STROH ROOTS OF A CUBIC CRYSTAL ON CUBE AXES

Result

For deformation in the plane normal to [001], with x and y along the other two cube axes, the Stroh roots p obey

p⁴ + 2k p² + 1 = 0,   2k c₁₁c₄₄ = c₁₁² − c₁₂² − 2c₁₂c₄₄.

The two roots with positive imaginary part are

p₁ = it + s,   p₂ = it − s,   t² = (1 + k)/2,   s² = (1 − k)/2.

They merge at p = i when c₁₁ − c₁₂ = 2c₄₄, the condition of elastic isotropy.

1. Premises and conventions

– Linear elasticity, small strain, static equilibrium, no body force, uniform crystal.
– Axes x, y, z along the cube axes; z is [001].
– Plane strain: u = (u_x, u_y, 0), with both components functions of x and y.
– Voigt constants with engineering shear strain γ = ∂u_x/∂y + ∂u_y/∂x.
– Positive strain energy for every nonzero strain. For a cubic crystal this means c₄₄ > 0, c₁₁ − c₁₂ > 0 and c₁₁ + 2c₁₂ > 0.

Two consequences of the last premise are needed:

c₁₁ = [2(c₁₁ − c₁₂) + (c₁₁ + 2c₁₂)]/3 > 0,
c₁₁ + c₁₂ = [(c₁₁ − c₁₂) + 2(c₁₁ + 2c₁₂)]/3 > 0.

Hooke's law on cube axes reads

σ_xx = c₁₁ ∂u_x/∂x + c₁₂ ∂u_y/∂y,
σ_yy = c₁₂ ∂u_x/∂x + c₁₁ ∂u_y/∂y,
σ_xy = c₄₄ (∂u_x/∂y + ∂u_y/∂x).

The stresses σ_xz and σ_yz vanish, and σ_zz does not depend on z. The z component of equilibrium therefore holds identically.

2. Equilibrium equations

Put the stresses into ∂σ_xx/∂x + ∂σ_xy/∂y = 0 and ∂σ_xy/∂x + ∂σ_yy/∂y = 0. With m = c₁₂ + c₄₄,

c₁₁ ∂²u_x/∂x² + c₄₄ ∂²u_x/∂y² + m ∂²u_y/∂x∂y = 0,
m ∂²u_x/∂x∂y + c₄₄ ∂²u_y/∂x² + c₁₁ ∂²u_y/∂y² = 0.

3. Trial solution and quartic

Take u = a f(x + py), with a constant vector a = (a_x, a_y), a constant p that may be complex, and an analytic function f whose second derivative is not identically zero. Each ∂/∂x gives a factor 1 and each ∂/∂y a factor p, so f″ is common to all terms. What remains is M(p) a = 0 with

M(p) = [ c₁₁ + c₄₄p²   mp ]
       [ mp   c₄₄ + c₁₁p² ].

A nonzero a exists if and only if det M = 0. Expand:

det M = (c₁₁ + c₄₄p²)(c₄₄ + c₁₁p²) − m²p²
= c₁₁c₄₄ (p⁴ + 1) + (c₁₁² + c₄₄² − m²) p².

Since m² = c₁₂² + 2c₁₂c₄₄ + c₄₄², the terms c₄₄² cancel:

c₁₁² + c₄₄² − m² = c₁₁² − c₁₂² − 2c₁₂c₄₄ = 2k c₁₁c₄₄.

Hence det M = c₁₁c₄₄ (p⁴ + 2kp² + 1). The prefactor is positive, so the bracket must vanish. This is the stated quartic.

4. Range of k

Subtract and add 2c₁₁c₄₄ in the definition of k and factorise:

k − 1 = (c₁₁ + c₁₂)(c₁₁ − c₁₂ − 2c₄₄)/(2c₁₁c₄₄),
k + 1 = (c₁₁ − c₁₂)(c₁₁ + c₁₂ + 2c₄₄)/(2c₁₁c₄₄).

Every factor in the second line is positive, so k > −1. In the first line c₁₁ + c₁₂ > 0, so the sign of k − 1 is the sign of c₁₁ − c₁₂ − 2c₄₄. With the anisotropy ratio A = 2c₄₄/(c₁₁ − c₁₂):

A > 1 gives k < 1;   A = 1 gives k = 1;   A < 1 gives k > 1.

5. Solving the quartic

Let t = √((1 + k)/2), which is real and positive. Then 2k = 4t² − 2 and

p⁴ + 2kp² + 1 = (p² − 1)² + 4t²p² = (p² − 2itp − 1)(p² + 2itp − 1).

For real p the middle form is positive: at p = 0 it equals 1, and at any other real p the term 4t²p² is positive. No root is real.

The first factor has the roots p = it ± √(1 − t²) = it ± s, where s² = 1 − t² = (1 − k)/2. The second factor has the roots −it ± s.

Case −1 < k < 1. Here s is real; take s > 0. Then

p₁ = s + it,   p₂ = −s + it,   |p₁| = |p₂| = √(s² + t²) = 1.

The roots lie on the unit circle, mirrored in the imaginary axis.

Case k > 1. Write s = iσ with σ = √((k − 1)/2). Then

p₁ = i(t + σ),   p₂ = i(t − σ).

Since t² − σ² = 1, t exceeds σ and both roots lie on the positive imaginary axis, with product −1.

Case k = 1. Here s = 0 and t = 1, so p₁ = p₂ = i.

In all cases the first factor supplies the pair with Im p > 0, and

p₁ + p₂ = 2it,   p₁p₂ = −1.

6. Polarisation vectors

Assume m ≠ 0 from here on. Define

a(p) = (−mp, c₁₁ + c₄₄p²).

The first row of M(p)a(p) cancels identically. The second row is −m²p² + (c₄₄ + c₁₁p²)(c₁₁ + c₄₄p²) = det M. Therefore

M(p) a(p) = (0, det M(p)) for every p.

At a root the right side is zero. There p ≠ 0, so a(p) ≠ 0 and it is the required vector.

Place a(p₁) and a(p₂) side by side as columns. Their determinant is

−mp₁(c₁₁ + c₄₄p₂²) + mp₂(c₁₁ + c₄₄p₁²)
= −m(p₁ − p₂)(c₁₁ − c₄₄p₁p₂)
= −2sm(c₁₁ + c₄₄).

For k ≠ 1 the vectors are independent. As s → 0 the determinant vanishes in proportion to s: roots and vectors merge together.

7. The degenerate limit

At k = 1, c₁₂ = c₁₁ − 2c₄₄ and m = c₁₁ − c₄₄ = (c₁₁ + c₁₂)/2 > 0. Then

M(i) = m [ 1   i ]
         [ i   −1 ].

This matrix has rank 1, so the double root has one independent vector, a(i) = m(−i, 1). A second solution comes from differentiation in p. Let

F(p) = a(p) exp[iq(x + py)],   q > 0.

Inserting F into the left sides of the equilibrium equations gives −q² (0, det M(p)) exp[iq(x + py)]. At k = 1, det M = c₁₁c₄₄(p² + 1)², which vanishes at p = i together with its first derivative. The p-derivative of the whole expression is therefore zero at p = i, and

∂F/∂p at p = i:   [a′(i) + iqy a(i)] exp(iqx − qy),   a′(i) = (−m, 2ic₄₄)

also solves the equilibrium equations. The factor y replaces the lost second exponential.

8. Use of the roots: a rippled surface

Let the crystal fill y ≥ 0. Prescribe at y = 0 a normal displacement of amplitude u₀ and no tangential displacement:

u(x, 0) = (0, u₀) exp(iqx).

The physical field is the real part. Seek u = U(y) exp(iqx) with U → 0 as y → ∞.

The equilibrium equations become two linear second-order equations for U, with a four-dimensional solution space. For k ≠ 1 the four roots are distinct and give four independent exponentials exp(iqpy). The decaying ones have Im p > 0. So

U(y) = b₁a(p₁)E₁ + b₂a(p₂)E₂,   E₁ = exp(iqp₁y),   E₂ = exp(iqp₂y).

At y = 0 the x component demands b₁p₁ + b₂p₂ = 0. Put b₁ = bp₂ and b₂ = −bp₁. The y component then gives

u₀ = b[p₂(c₁₁ + c₄₄p₁²) − p₁(c₁₁ + c₄₄p₂²)]
= b(p₂ − p₁)(c₁₁ − c₄₄p₁p₂)
= −2sb(c₁₁ + c₄₄).

Thus b = −u₀/[2s(c₁₁ + c₄₄)], which diverges as s → 0.

For the x component use p₁p₂ = −1:

U_x = −mbp₁p₂(E₁ − E₂) = mb(E₁ − E₂).

For the y component use p₂p₁² = −p₁ and p₁p₂² = −p₂:

U_y = b[(c₁₁p₂ − c₄₄p₁)E₁ − (c₁₁p₁ − c₄₄p₂)E₂].

The two brackets are

c₁₁p₂ − c₄₄p₁ = −(c₁₁ + c₄₄)s + it(c₁₁ − c₄₄),
c₁₁p₁ − c₄₄p₂ = (c₁₁ + c₄₄)s + it(c₁₁ − c₄₄).

The exponentials combine as

E₁ + E₂ = 2 exp(−qty) cos(qsy),   E₁ − E₂ = 2i exp(−qty) sin(qsy).

With g = (c₁₁ − c₄₄)/(c₁₁ + c₄₄) this yields

U_x = −iu₀ [m/(c₁₁ + c₄₄)] exp(−qty) sin(qsy)/s,
U_y = u₀ exp(−qty) [cos(qsy) + gt sin(qsy)/s].

For k > 1 the same formulas hold with s = iσ: cos(qsy) becomes cosh(qσy), and sin(qsy)/s becomes sinh(qσy)/σ.

Limit k → 1. Now t → 1, sin(qsy)/s → qy and m → c₁₁ − c₄₄. Hence

U_x → −iu₀ g qy exp(−qy),
U_y → u₀ (1 + g qy) exp(−qy).

Check with section 7. Take αF + β∂F/∂p at p = i. At y = 0 the x component gives −imα − mβ = 0, so β = −iα. The y component gives α(m + 2c₄₄) = u₀, so α = u₀/(c₁₁ + c₄₄). The part linear in y is iβqy a(i) = αqy m(−i, 1). This reproduces both limits.

9. Two different sensitivities

Let δ = 2c₄₄ − (c₁₁ − c₁₂). Section 4 gives

s² = (c₁₁ + c₁₂) δ/(4c₁₁c₄₄).

Hold c₁₁ and c₄₄ fixed and let δ → 0 from above through c₁₂. Then c₁₁ + c₁₂ → 2(c₁₁ − c₄₄), and to leading order

p₁ − p₂ = 2s = √[2(c₁₁ − c₄₄) δ/(c₁₁c₄₄)].

The root splitting grows as √δ.

The displacement behaves differently. At fixed depth cos(qsy), sin(qsy)/s and t = √(1 − s²) are power series in s². Since s² starts linearly in δ and m is linear in δ, the field has a power series in δ. The square root cancels between the two partial solutions.

10. Numerical illustration: tungsten

Compiled room-temperature values (Blaschke): c₁₁ = 522.39 GPa, c₁₂ = 204.37 GPa, c₄₄ = 160.58 GPa. Model geometry: a single-crystal half-space with its surface normal along a cube axis, a ripple of wavelength Λ = 200 nm along another cube axis, and a depth y = 100 nm.

Step 1, distance from degeneracy.
A = 2c₄₄/(c₁₁ − c₁₂) = 1.0099
δ = 3.14 GPa
k = 0.98640, so 1 − k = 0.0136

Here k < 1, and the roots lie on the unit circle.

Step 2, roots.
s = 0.08247,   t = 0.99659
p₁ = 0.08247 + 0.99659 i
p₂ = −0.08247 + 0.99659 i
p₁ − p₂ = 0.1649

The splitting is more than ten times 1 − k, as the square root implies.

Step 3, partial solutions at the surface. From section 8, each of the two terms of U_y has at y = 0 the modulus

u₀ √(s² + g²t²)/(2s) = 3.24 u₀,   with g = 0.5298.

Their sum is u₀. Each term is thus larger than the total, and part of it cancels.

Step 4, displacement at depth. With q = 2π/Λ, qy = 3.142 and

U_y/u₀ = 0.1139.

For comparison take a model crystal with the same c₁₁ and c₄₄ but c₁₂ replaced by c₁₁ − 2c₄₄ = 201.23 GPa. It has k = 1 and p₁ = p₂ = i, and the limiting formula gives

U_y/u₀ = 0.1151.

The tungsten value is lower by 1.11 %. This relative change is less than a tenth of the root splitting: the roots separate as √δ, while the displacement changes in powers of δ.

The root splitting p₁ − p₂ is compared here with the relative reduction of U_y from its value at k = 1, both as functions of δ. The constants c₁₁ and c₄₄ are held at the tungsten values, c₁₂ varies with δ, and qy = 3.142 is fixed. On the logarithmic axes the displacement curve is about twice as steep as the splitting curve, so towards δ = 0 the displacement approaches its limit much faster than the roots merge.

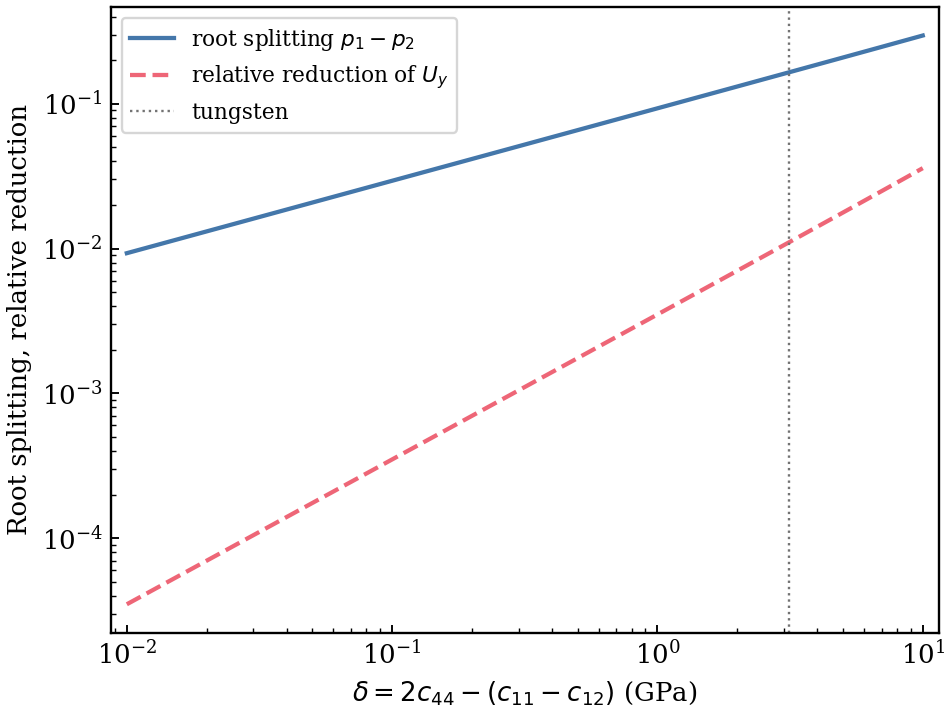

